# The second zone pass: a wrong feed and its repair

## 1. Premises and the first pass

A molten zone of length $L$ travels twice, in the same direction, along a rod of cross-section $A$ and length $NL$, with $N>2$. The rod starts with a uniform solute concentration $C_0$. Wanted: the concentration $C_2(x)$ left by the second pass. The attempt in Section 2 is **wrong**; its faulty equations are labelled W1 and W2.

Premises:

- The solid freezes with $k$ times the concentration of the melt. The distribution coefficient $k$ is constant, and $0<k<1$.
- The melt is uniformly mixed. Solute does not diffuse in the solid.
- $A$ and $L$ are constant, and melt and solid have the same density.
- No solute enters or leaves through the surface.

Conventions:

- The head of the rod is at $x=0$. The coordinate $x$ of the zone is that of its freezing face, so the zone occupies the interval from $x$ to $x+L$.
- Reduced variables are $y=x/L$ and $c_n=C_n/C_0$, where $n$ counts the passes.
- Amounts of solute are given in units of $C_0AL$. A zone that deposits solid of concentration $c_n$ then holds the amount $c_n/k$.

In the first pass the zone starts with content 1. An advance $dy$ melts in the amount $dy$ and freezes out $c_1\,dy$:

$$\frac1k\frac{dc_1}{dy}=1-c_1,\qquad c_1(0)=k. \tag{1}$$

The solution is

$$c_1(y)=1-(1-k)e^{-ky},\qquad 0\le y\le N-1. \tag{2}$$

The range ends at $y=N-1$, where the melting face reaches the tail and the feed stops.

## 2. The wrong attempt

**Start.** The second pass begins by melting the first zone length of the profile (2). The melt takes the mean concentration of that piece, and the first solid has $k$ times this mean:

$$c_2(0)=k\int_0^1c_1\,dy=k-(1-k)(1-e^{-k})=1-(1-k)(2-e^{-k}). \tag{3}$$

**Balance.** Copy (1), and replace the uniform feed 1 by the first-pass profile. With a tilde marking the solution of this attempt,

$$\frac1k\frac{d\tilde c_2}{dy}=c_1(y)-\tilde c_2(y).\qquad\textbf{(wrong)} \tag{W1}$$

**Solution.** For any differentiable function $g(y)$,

$$c=1-(1-k)e^{-ky}g\quad\Longrightarrow\quad\frac{dc}{dy}+kc=k-(1-k)e^{-ky}\frac{dg}{dy}. \tag{4}$$

Equation (W1) sets the right side of (4) equal to $kc_1(y)=k-k(1-k)e^{-ky}$. Hence $dg/dy=k$. Equation (3) gives $g(0)=2-e^{-k}$, so

$$\tilde c_2(y)=1-(1-k)e^{-ky}\left[2-e^{-k}+ky\right].\qquad\textbf{(wrong)} \tag{W2}$$

This expression passes three quick checks. It has the head value (3), it tends to 1 as $y\to\infty$, and it tends to 1 as $k\to1$, where there is no segregation. None of the three counts the solute along the rod.

## 3. The symptom: solute disappears

Stop the second pass with the freezing face at $y$. No solute has crossed the plane at $y+1$, because the rod there has stayed solid during this pass. The refrozen solid and the melt together must therefore hold what the first pass left between 0 and $y+1$:

$$\underbrace{\int_0^yc_2(s)\,ds+\frac{c_2(y)}{k}}_{S(y)}=\underbrace{\int_0^{y+1}c_1(s)\,ds}_{M(y)}. \tag{5}$$

For $y\le N-2$, equation (2) gives

$$M(y)=y+1-\frac{1-k}{k}\left[1-e^{-k}e^{-ky}\right]. \tag{6}$$

Evaluate $S$ for the family of profiles $c=1-(1-k)e^{-ky}(a+bky)$, with constants $a$ and $b$. The solid holds

$$\int_0^yc\,ds=y-\frac{1-k}{k}\left\{a\left(1-e^{-ky}\right)+b\left[1-(1+ky)e^{-ky}\right]\right\}.$$

Add the melt content $c/k$. The terms in $ae^{-ky}$ and in $bky\,e^{-ky}$ cancel, and with $1/k=1+(1-k)/k$,

$$S(y)=y+1-\frac{1-k}{k}\left[a+b-1-be^{-ky}\right]. \tag{7}$$

The attempt (W2) has $a=2-e^{-k}$ and $b=1$. It misses the amount

$$D(y)=M-S=\frac{1-k}{k}\left(1-e^{-k}\right)\left(1-e^{-ky}\right). \tag{8}$$

This is positive for every $y>0$. **The attempt loses solute from a closed system**, so (W2) cannot be right.

The same fault shows in the total depletion of a semi-infinite rod. By (2), the first pass removes $\int_0^\infty(1-c_1)\,dy=(1-k)/k$. Subtract both sides of (5) from $y+1$ and let $y\to\infty$, so that the melt content tends to $1/k$. Conservation then demands

$$\int_0^\infty(1-c_2)\,dy=\frac{1-k}{k}+\frac1k-1=\frac{2(1-k)}{k}. \tag{9}$$

Each of the two passes carries the same excess $(1-k)/k$ towards the tail. Integrating (W2) gives $(3-e^{-k})(1-k)/k$ instead. The surplus over (9) is $D(\infty)$.

## 4. The faulty line

The fault is in (W1); the starting value (3) and the integration are sound. An advance of the zone does two things at two different places:

- It freezes a slice at the rear face, at $y$, with concentration $c_2(y)$.
- It melts a slice at the front face, at $y+1$, with concentration $c_1(y+1)$.

Equation (W1) takes the feed from $y$. The first-pass solid at that place has already been melted, and its solute has already been counted.

To see what is miscounted, integrate (W1) from 0 to $y$ and use (3). The attempt credits solid and melt with $S=\int_0^1c_1\,ds+\int_0^yc_1\,ds$. Subtracting this from $M$ gives

$$D(y)=\int_y^{y+1}c_1\,ds-\int_0^1c_1\,ds, \tag{10}$$

which reproduces (8). For $y\ge1$ the attempt counts the first zone length twice and omits the zone length melted last. Since $c_1$ rises along the rod, the omitted piece holds more solute than the piece counted twice.

In the first pass the feed is 1 at both faces. Equation (1) therefore does not show where the feed is taken, and copying it loses the shift by one zone length.

## 5. The mended derivation

Take the feed at the melting face:

$$\frac1k\frac{dc_2}{dy}=c_1(y+1)-c_2(y). \tag{11}$$

This is the derivative of the conservation law (5) with respect to $y$, and (3) is the same law at $y=0$.

Use the substitution (4) again. Its right side must now equal

$$kc_1(y+1)=k-k(1-k)e^{-k}e^{-ky}.$$

Hence $dg/dy=ke^{-k}$. With $g(0)=2-e^{-k}$ as before,

$$\boxed{\;\frac{C_2}{C_0}=1-(1-k)e^{-ky}\left[2-e^{-k}+ky\,e^{-k}\right],\qquad y=\frac xL\;} \tag{12}$$

**Range.** Equation (11) uses the profile (2) at $y+1$, which requires $y+1\le N-1$. Under the premises of Section 1, (12) holds for $0\le y\le N-2$, that is, up to two zone lengths from the tail.

**Conservation.** The profile (12) has $a=2-e^{-k}$ and $b=e^{-k}$. Then $a+b-1=1$, and (7) coincides with (6) at every $y$. Its total depletion on a semi-infinite rod is $(a+b)(1-k)/k=2(1-k)/k$, as (9) demands.

**Shape.** The slope is

$$\frac{dc_2}{dy}=k(1-k)e^{-ky}\left[2\left(1-e^{-k}\right)+ky\,e^{-k}\right]>0.$$

Within the range of (12), the purest material is therefore at the head.

## 6. Small distribution coefficient

Insert $1-e^{-k}=k-k^2/2+k^3/6-\dots$ in (3):

$$c_2(0)=\frac32k^2-\frac23k^3+O(k^4). \tag{13}$$

For small $k$ the head concentration is about $\tfrac32k^2C_0$, not $k^2C_0$. The factor $\tfrac32$ comes from the first-pass profile. At fixed $y$,

$$c_1=k(1+y)+O(k^2),$$

so to leading order $c_1$ rises from $k$ to $2k$ over the first zone length, with mean $\tfrac32k$. The estimate $kc_1(0)=k^2$ would give the whole starting melt the concentration of its purest slice.

For the profile, note that $kc_2$ is of order $k^3$ at fixed $y$. To order $k^2$, equation (11) then gives $dc_2/dy=k^2(2+y)$, whereas (W1) gives $d\tilde c_2/dy=k^2(1+y)$. Integrate both from the head value (13):

$$c_2=\frac{k^2}{2}(y+1)(y+3)+O(k^3),\qquad\tilde c_2=\frac{k^2}{2}\left(y^2+2y+3\right)+O(k^3). \tag{14}$$

As $k\to0$, the attempt has half the true feed and half the true slope at the head.

## 7. Size of the error

### General form

Subtract (W2) from (12):

$$\Delta(y)=c_2-\tilde c_2=(1-k)\left(1-e^{-k}\right)ky\,e^{-ky}. \tag{15}$$

The difference vanishes at the head, so a check of the head value cannot detect the slip. It is positive for $y>0$: the attempt predicts too pure a rod. It grows with $y$ up to $y=1/k$.

The two formulas differ by one factor $e^{-k}$, which tends to 1 as $k\to0$. The relative error $\varepsilon=\Delta/c_2$ nevertheless stays finite, because $\Delta$ and $c_2$ are both of order $k^2$. From (14),

$$\lim_{k\to0}\varepsilon=\frac{2y}{(y+1)(y+3)}. \tag{16}$$

The derivative of this limit is proportional to $3-y^2$. Its maximum lies at $y=\sqrt3$ and equals $2-\sqrt3$, or 26.8 %.

### Aluminium in silicon

Model aluminium in silicon by an assumed constant $k=$ 0.002, with the premises of Section 1. The results below are those of this model. Take a rod of length 400 mm, a zone of length 20 mm and $C_0=$ 10¹⁷ cm⁻³. Equation (12) then holds up to $x=$ 360 mm.

At the head, the first pass leaves 2.00 × 10¹⁴ cm⁻³ and the second 5.99 × 10¹¹ cm⁻³. The latter is 1.499 times the estimate $k^2C_0=$ 4.00 × 10¹¹ cm⁻³.

| $y$ | $C_2$ from (12), cm⁻³ | Wrong value from (W2), cm⁻³ | Shortfall $\varepsilon$, % |
|---|---|---|---|
| 0 | 5.99 × 10¹¹ | 5.99 × 10¹¹ | 0 |
| 1 | 1.60 × 10¹² | 1.20 × 10¹² | 24.9 |
| 2 | 2.99 × 10¹² | 2.19 × 10¹² | 26.6 |
| 5 | 9.51 × 10¹² | 7.54 × 10¹² | 20.7 |
| 10 | 2.82 × 10¹³ | 2.42 × 10¹³ | 13.9 |
| 15 | 5.63 × 10¹³ | 5.05 × 10¹³ | 10.3 |

**Largest relative error.** Maximising $\Delta/c_2$ with (12) and (15) gives a shortfall of 26.7 % at $y=$ 1.73, or $x=$ 34.6 mm. Both the value and the position are close to those of the limit (16).

**Solute count.** With the freezing face at $y=2$, solid and melt must hold $M=$ 0.0150 in units of $C_0AL$. The attempt accounts for $S=$ 0.0110. It has lost $D=$ 0.00398, which is 26.6 % of the solute in that part of the rod.

**Usable length.** Suppose the product must contain at most 10¹³ cm⁻³ of aluminium. Since the profile rises, the cut lies where it reaches this limit. Solving (12) puts the cut at $x=$ 103 mm; solving (W2) puts it at 119 mm. The attempt thus accepts 15.8 mm of rod that exceeds the limit. At its cut the concentration from (12) is 1.23 × 10¹³ cm⁻³, which is 23.5 % above the limit.

The distance $x$ from the head runs along the horizontal axis of the plot, which compares the profile (12) with the wrong one (W2) for $k=$ 0.002, $L=$ 20 mm and $C_0=$ 10¹⁷ cm⁻³. The two curves start from the same head value, but the wrong one rises with about half the true slope there and stays below the correct one. It therefore reaches the limit of 10¹³ cm⁻³ too late, and the rod between the two marked cuts is accepted although it holds too much aluminium.

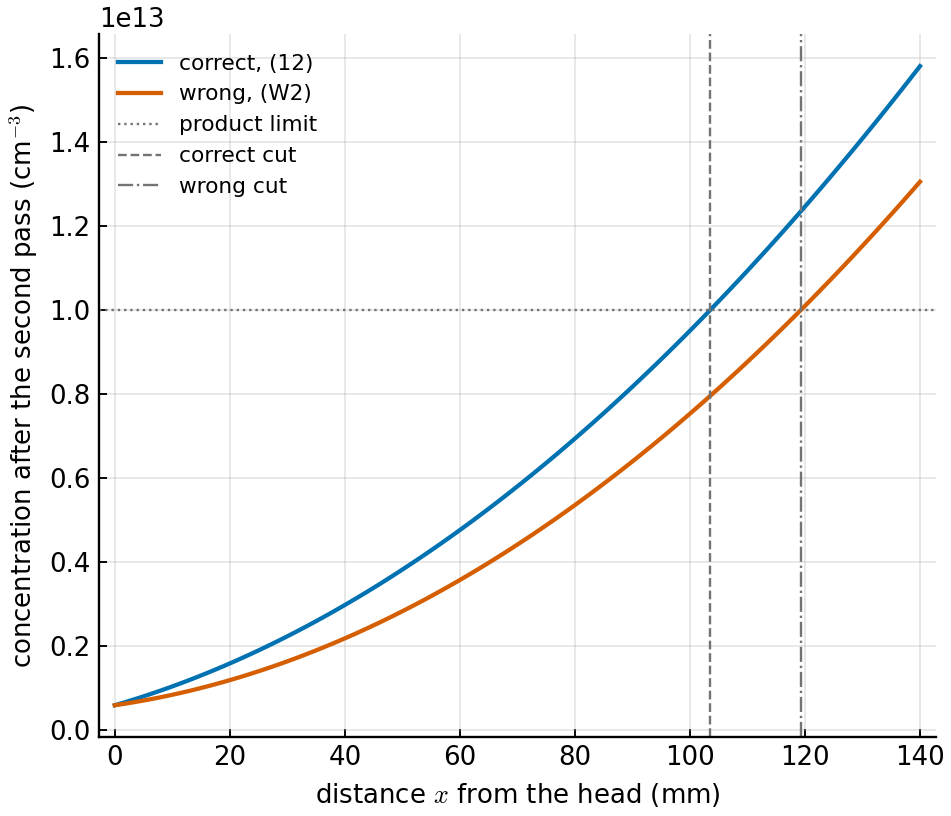

